# Why can a gas reaction with a positive standard Gibbs energy run forward at all, and why does its equilibrium lie before the feed is used up?

**Question.** I am modelling the gas in a silicon epitaxy reactor, with the single reaction

$$\mathrm{SiCl_4 + H_2 \rightleftharpoons SiHCl_3 + HCl}$$

at 1000 K and constant pressure, from an equimolar feed of $\mathrm{SiCl_4}$ and $\mathrm{H_2}$ with no products. For the standard reaction Gibbs energy I use an assumed value of +35 kJ/mol. Since it is positive, I expected the feed to stay as it is. My solver instead finds a minimum of $G$ at partial conversion. I have read that De Donder's affinity explains this: $G$ has its minimum strictly between the two limits of the extent of reaction. How is that proved, and can it be proved in a second way that doesn't begin from $dG$?

---

**Answer.** The sign of $\Delta_rG^\circ$ doesn't decide which way the reaction can run. The slope of $G$ at the actual composition does, and in an ideal gas mixture that slope tends to $-\infty$ where the products run out and to $+\infty$ where a reactant runs out. Below are a proof from the laws of thermodynamics and a proof by counting molecular states.

## Conventions and statement

Stoichiometric numbers $\nu_i$ are positive for products, negative for reactants and zero for inert species. There is at least one reactant and one product. The extent $\xi$, in moles, is defined by

$$n_i = n_i^0+\nu_i\xi,\qquad dn_i=\nu_i\,d\xi .$$

No amount may be negative, so $\xi$ lies between

$$\xi_{\min}=\max_{\nu_i>0}\left(-\frac{n_i^0}{\nu_i}\right),\qquad \xi_{\max}=\min_{\nu_i<0}\frac{n_i^0}{|\nu_i|}.$$

I take $\xi_{\min}<\xi_{\max}$, meaning that the feed can react in at least one direction. I also write $n=\sum_i n_i$, $x_i=n_i/n$ and $\Delta\nu=\sum_i\nu_i$. The affinity is $A=-\sum_i\nu_i\mu_i$.

The claims are:

1. $(\partial G/\partial\xi)_{T,p}=-A$, and the rate of entropy production is $\dfrac{A}{T}\dfrac{d\xi}{dt}\ge 0$.
2. In an ideal gas mixture, $G$ at fixed $T$ and $p$ has its minimum strictly between $\xi_{\min}$ and $\xi_{\max}$, and $A=0$ there.

## Derivation 1: the fundamental equation

**Slope of $G$.** For a uniform mixture,

$$dG=-S\,dT+V\,dp+\sum_i\mu_i\,dn_i .$$

At fixed $T$ and $p$, inserting $dn_i=\nu_i\,d\xi$ gives

$$\left(\frac{\partial G}{\partial\xi}\right)_{T,p}=\sum_i\nu_i\mu_i=-A .$$

**Entropy production.** The same mixture obeys $dU=T\,dS-p\,dV+\sum_i\mu_i\,dn_i$. For a closed system whose work is volume work against its own pressure $p$, the first law reads $dU=\delta q-p\,dV$. Equating the two expressions,

$$dS=\frac{\delta q}{T}+\frac{A}{T}\,d\xi .$$

The first term is the entropy received with heat at temperature $T$. The second is produced inside, and the second law requires it to be non-negative. Dividing by $dt$ gives

$$\frac{d_iS}{dt}=\frac{A}{T}\frac{d\xi}{dt}\ge 0 .$$

So if $A>0$ the reaction can't run backward, and if $A<0$ it can't run forward.

**Ideal gas mixture.** Here $\mu_i=\mu_i^\circ(T)+RT\ln(x_ip/p^\circ)$, with $p^\circ$ the standard pressure. Therefore

$$\frac{\partial G}{\partial\xi}=\Delta_rG^\circ+RT\ln Q,\qquad Q=\prod_i\left(\frac{x_ip}{p^\circ}\right)^{\nu_i},\qquad \Delta_rG^\circ=\sum_i\nu_i\mu_i^\circ .$$

**The two ends.** Let $\xi$ fall towards $\xi_{\min}$.

- At least one product amount goes to zero, and its term $\nu_i\ln x_i$ goes to $-\infty$.
- Every reactant amount grows as $\xi$ falls, so it stays positive, and so does $n$. The reactant terms remain finite.
- Any other product either stays positive, with a finite term, or vanishes too and adds another $-\infty$.

Hence $\partial G/\partial\xi\to-\infty$. Now let $\xi$ rise towards $\xi_{\max}$. At least one reactant vanishes, and since its $\nu_i$ is negative, $\nu_i\ln x_i\to+\infty$. The product amounts stay positive there, so nothing cancels this term, and $\partial G/\partial\xi\to+\infty$.

**The zero between them.** The slope is continuous inside the interval and takes both signs, so by the intermediate value theorem it vanishes somewhere inside. To see how often, differentiate again, using $d\ln x_i/d\xi=\nu_i/n_i-\Delta\nu/n$:

$$\frac{\partial^2G}{\partial\xi^2}=RT\left[\sum_i\frac{\nu_i^2}{n_i}-\frac{(\Delta\nu)^2}{n}\right].$$

The Cauchy–Schwarz inequality gives

$$(\Delta\nu)^2=\left(\sum_i\frac{\nu_i}{\sqrt{n_i}}\sqrt{n_i}\right)^2\le n\sum_i\frac{\nu_i^2}{n_i}.$$

Equality would need the same ratio $\nu_i/n_i$ for every species. Reactants and products have opposite signs, so the inequality is strict and the second derivative is positive. The slope rises steadily and crosses zero once. $G$ is finite and continuous up to both ends, because $n_i\ln x_i\to0$ as $n_i\to0$. The crossing is therefore the one minimum of $G$ on the whole closed interval. ∎

**Your reactor.** With $n_0$ moles of each feed gas and $u=\xi/n_0$, the mole fractions are $(1-u)/2$ for each reactant and $u/2$ for each product. Since $\Delta\nu=0$, the pressure cancels:

$$-A=\Delta_rG^\circ+2RT\ln\frac{u}{1-u},$$

$$\frac{G(u)-G(0)}{n_0}=u\,\Delta_rG^\circ+2RT\left[(1-u)\ln(1-u)+u\ln u\right].$$

Setting $A=0$, with $K=e^{-\Delta_rG^\circ/RT}$, gives

$$u_{\rm eq}=\frac{\sqrt K}{1+\sqrt K},\qquad \frac{G(u_{\rm eq})-G(0)}{n_0}=-2RT\ln\left(1+\sqrt K\right).$$

The assumed $\Delta_rG^\circ$ makes $K$ equal to 0.0149, and the model gives:

| $u=\xi/n_0$ | $A$ in kJ/mol | $[G(u)-G(0)]/n_0$ in kJ/mol |
|---|---|---|
| 0.001 | 79.9 | −0.0965 |
| 0.109 | 0 | −1.91 |
| 1/2 | −35.0 | 5.97 |
| 0.999 | −150 | 34.8 |

A positive $\Delta_rG^\circ$ makes $K<1$ and so puts the minimum below half conversion. It can't move the minimum to $u=0$, because $\sqrt K$ is positive at every finite $\Delta_rG^\circ/RT$.

The Gibbs energy of the mixture first dips below that of the unreacted feed and then climbs, whereas the term $u\,\Delta_rG^\circ$ alone rises in a straight line from the start. Both are plotted per mole of each feed gas against $u$, at 1000 K and with the assumed $\Delta_rG^\circ$ of 35 kJ/mol. The vertical line marks the minimum at $u_{\rm eq}$.

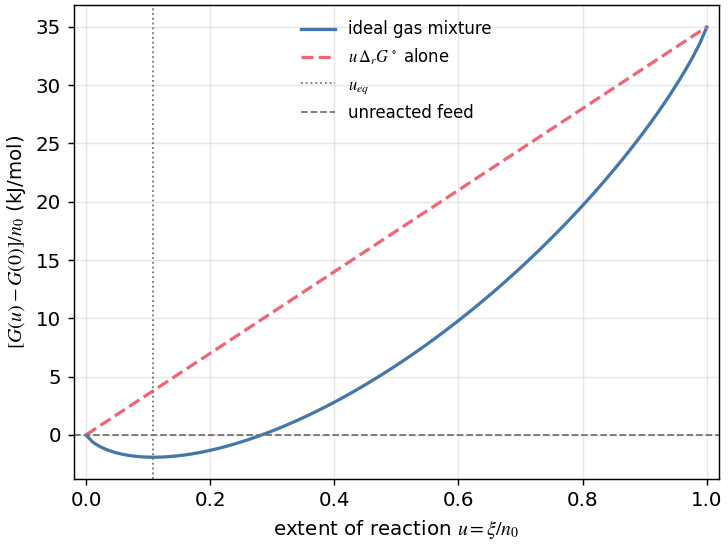

At fixed $T$ and $p$, the entropy produced between the feed and equilibrium is the integral of $A\,d\xi/T$. Per mole of each feed gas it equals $2R\ln(1+\sqrt K)$, here 1.91 J/(mol K).

## Derivation 2: counting states, one reaction event at a time

This route uses neither $dG$ nor the second law. The gas sits under a movable piston and exchanges energy and volume with large surroundings at temperature $T$ and pressure $p$. The $\nu_i$ are integers, and $r$ counts reaction events, so $\xi=r/N_A$. The molecule numbers are $N_i(r)=N_i(0)+\nu_ir$, with sum $N(r)$.

**Weight of a given $r$.** Let one molecule of species $i$ in volume $V$ have the partition function $q_i(T)V$, with all energies measured from a common zero. For independent molecules, the combined states of gas and surroundings at given $r$ have a number proportional to

$$W(r)=\int_0^\infty e^{-pV/kT}\prod_i\frac{(q_iV)^{N_i}}{N_i!}\,dV=\left(\frac{kT}{p}\right)^{N+1}N!\,\prod_i\frac{q_i^{N_i}}{N_i!},$$

where $\int_0^\infty V^Ne^{-bV}dV=N!/b^{N+1}$ was used. Boltzmann's relation then gives the entropy of gas plus surroundings as $k\ln W(r)$ plus a constant. The isothermal-isobaric partition function gives the Gibbs energy as $G(r)=-kT\ln W(r)$, again up to a constant.

**Chemical potential.** Adding one molecule of species $i$ multiplies $W$ by $\dfrac{kT}{p}\,q_i\,\dfrac{N+1}{N_i+1}$. For large numbers the last factor tends to $1/x_i$. Per mole, the change in $G$ is

$$\mu_i=-RT\ln\frac{q_ikT}{p\,x_i}.$$

**One event.** The ratio of successive weights is

$$\frac{W(r+1)}{W(r)}=\left(\frac{kT}{p}\right)^{\Delta\nu}\frac{N(r+1)!}{N(r)!}\prod_iq_i^{\nu_i}\frac{N_i(r)!}{N_i(r+1)!}.$$

For fixed $\nu$ and growing $m$, $(m+\nu)!/m!$ divided by $m^\nu$ tends to 1. Away from the ends the ratio therefore tends to

$$\prod_i\left(\frac{q_ikT}{p\,x_i}\right)^{\nu_i}=\exp\left(-\frac{\sum_i\nu_i\mu_i}{RT}\right)=e^{A/RT}.$$

One event advances $\xi$ by $1/N_A$ and changes $G$ by $-kT\,(A/RT)=-A/N_A$. The quotient is $\partial G/\partial\xi=-A$. The same event changes the entropy of gas plus surroundings by $A/(N_AT)$, so events at a net rate $d\xi/dt$ produce entropy at the rate $(A/T)\,d\xi/dt$.

**Its sign.** Let $w_+(r)$ and $w_-(r)$ be the numbers of forward and backward events per unit time. Detailed balance in the equilibrium distribution, which is proportional to $W$, requires

$$w_+(r)\,W(r)=w_-(r+1)\,W(r+1).$$

In a large system whose rates vary smoothly with composition, $w_-(r+1)/w_-(r)\to1$. Then $w_+/w_-=e^{A/RT}$, and

$$\frac{A}{T}\frac{d\xi}{dt}=k\,(w_+-w_-)\ln\frac{w_+}{w_-}\ge0,$$

because both factors have the same sign. The inequality that derivation 1 took from the second law here follows from detailed balance.

**The maximum of $W$ is inside.** Scale the feed as $N_i(0)=Ma_i$ with fixed integers $a_i$, and let $M$ grow through multiples of all the nonzero $|\nu_i|$. The limits $r_{\min}$ and $r_{\max}$ are then integers proportional to $M$.

Take an event in the lower half of the range. A product that vanishes at $r_{\min}$ has the count $\nu_i(r-r_{\min}+1)$ after the event, so it contributes at least $[\nu_i(r-r_{\min}+1)]^{-\nu_i}$ to the ratio. The reactant counts and the total $N$ lie between fixed positive multiples of $M$, and the remaining products are at most a fixed multiple of $M$. Collecting powers of $M$ gives, for large $M$,

$$\frac{W(r+1)}{W(r)}\ge C\left(\frac{M}{r-r_{\min}+1}\right)^{s},$$

where $s>0$ is the sum of $\nu_i$ over the products that vanish at $r_{\min}$, and $C>0$ doesn't depend on $M$. In the upper half, the same count for the reactants that vanish at $r_{\max}$ gives

$$\frac{W(r+1)}{W(r)}\le C'\left(\frac{r_{\max}-r}{M}\right)^{s'},\qquad s'>0 .$$

So $W$ rises with $r$ over a fixed fraction of the range above $r_{\min}$, and falls over a fixed fraction below $r_{\max}$. Its largest value, which is the lowest $G$, lies between these stretches. At that maximum the ratio passes from at least 1 to at most 1, which for a large system means $A=0$. ∎

**Your reactor again.** With $M$ molecules of each feed gas and no products, $\Delta\nu=0$ and $K=\prod_iq_i^{\nu_i}$, so

$$\frac{W(r+1)}{W(r)}=K\,\frac{(M-r)^2}{(r+1)^2}.$$

This falls strictly as $r$ grows, so $W$ has a single peak. The first event has the ratio $KM^2$, which exceeds 1 once $M>1/\sqrt K$, here 8.21. The last event has the ratio $K/M^2$. For $M>1/\sqrt K$ the peak is at the smallest integer $r$ with

$$r\ge\frac{M\sqrt K-1}{1+\sqrt K}.$$

For 1000 molecules of each feed gas this is $r=$ 108. As $M\to\infty$, $r/M$ tends to $\sqrt K/(1+\sqrt K)$, the $u_{\rm eq}$ of the first derivation.

The counting also shows why the unreacted feed isn't the equilibrium state. The first event may use any of $M^2$ reactant pairs, while its reversal has one product pair. The factor $K$ is fixed, so a large enough $M$ outweighs it.

## What each route assumes

**Both routes** assume one reaction, an ideal gas mixture at fixed $T$ and $p$ for the interior minimum, and a feed with $\xi_{\min}<\xi_{\max}$. The mixing matters. If every species formed its own pure phase, each $\mu_i$ would be fixed by $T$ and $p$, $G$ would be linear in $\xi$, and unless its slope were zero the minimum would sit at an end.

**Derivation 1** assumes:

- a closed, uniform system with a well-defined $T$, $p$ and $\mu_i$ while it reacts, doing volume work against its own pressure;
- the second law, applied to the entropy produced inside;
- the ideal-gas form of $\mu_i$, for claim 2. Claim 1 holds without it.

It shows that the minimum is unique for any stoichiometry.

**Derivation 2** assumes:

- independent molecules, counted with the factor $1/N_i!$, and one-molecule partition functions proportional to $V$;
- surroundings large enough to keep $T$ and $p$ fixed;
- large molecule numbers, for the passage from ratios to $A$;
- detailed balance and smoothly varying rates, for the sign of the entropy production.

It obtains $\mu_i$ and the sign of the entropy production instead of postulating them. Because it uses the ideal gas from the start, it proves claim 1 for that case. As written, it shows a single peak for your reaction, and for general stoichiometry it shows that the highest peak is inside.